# Testing a link-count estimate for trimer shapes

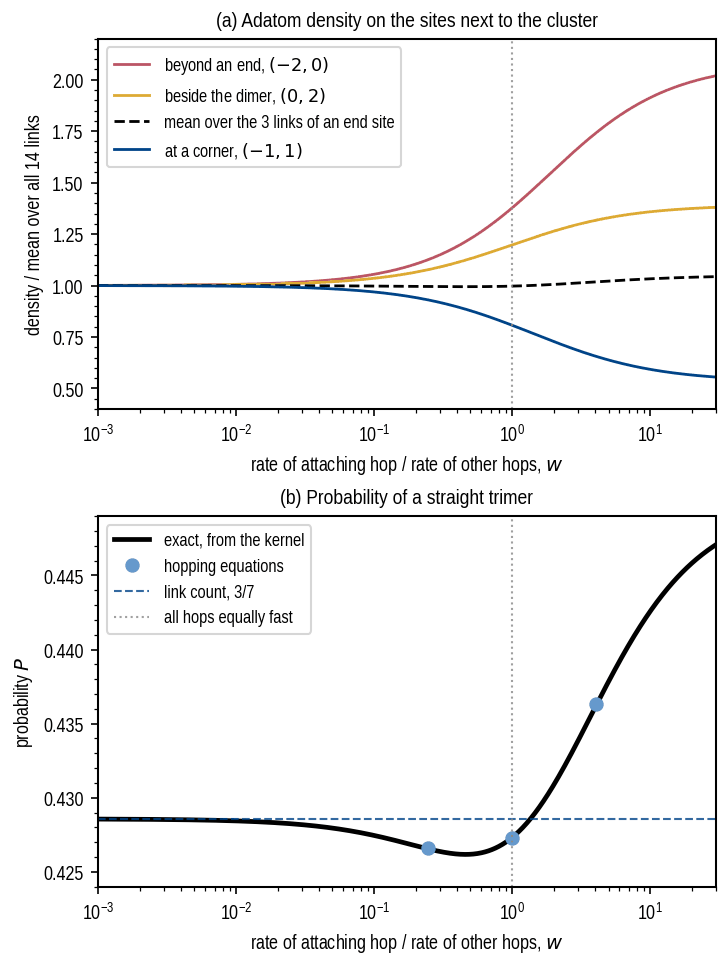

An immobile dimer occupies $(0,0)$ and $(1,0)$ on a square lattice. A third adatom arrives from far away and sticks irreversibly on first reaching a site adjacent to either atom. Each of the two end sites (straight trimer) has three entry links from outside; each of the four side sites (bent trimer) has two. The link count assumes equal adatom density at every link, so the straight probability is $P=6/14=3/7$. The setting $w$ rescales only the attaching hops.

**1. In which limit does the estimate's assumption hold?**

Slow attachment, where the curves in (a) merge. At fixed total capture rate, the density beside the cluster grows as $1/w$, while differences between neighbouring sites stay of order one. Relative differences therefore vanish.

**2. At $w=1$ the densities have spread widely. Why does $P$ barely move?**

An end site is fed by one salmon link and two blue ones. Reading (a) at the dotted line gives a mean of $(1.38+2\times0.81)/3\approx1.00$. The corners are depleted because each feeds two capture sites, but the rich link beyond the end compensates.

**3. Follow the black curve in (b) to the right of its minimum until it meets the dashed line. Is the density uniform again at that $w$?**

No. Carry that $w$ up to (a): salmon lies about as far above 1 as twice blue's distance below it. Since $P$ is $3/7$ times the black dashed mean in (a), only this balance is needed. The estimate gives the right answer there with its assumption broken.

**4. Suppose a simulation of this model returns the $P$ of the leftmost dot. Can you recover $w$?**

Not from $P$ alone. A horizontal line through that dot cuts the curve again between the minimum and the dotted line. The relative corner density would decide: blue falls steadily across the plotted range, so each value belongs to one $w$.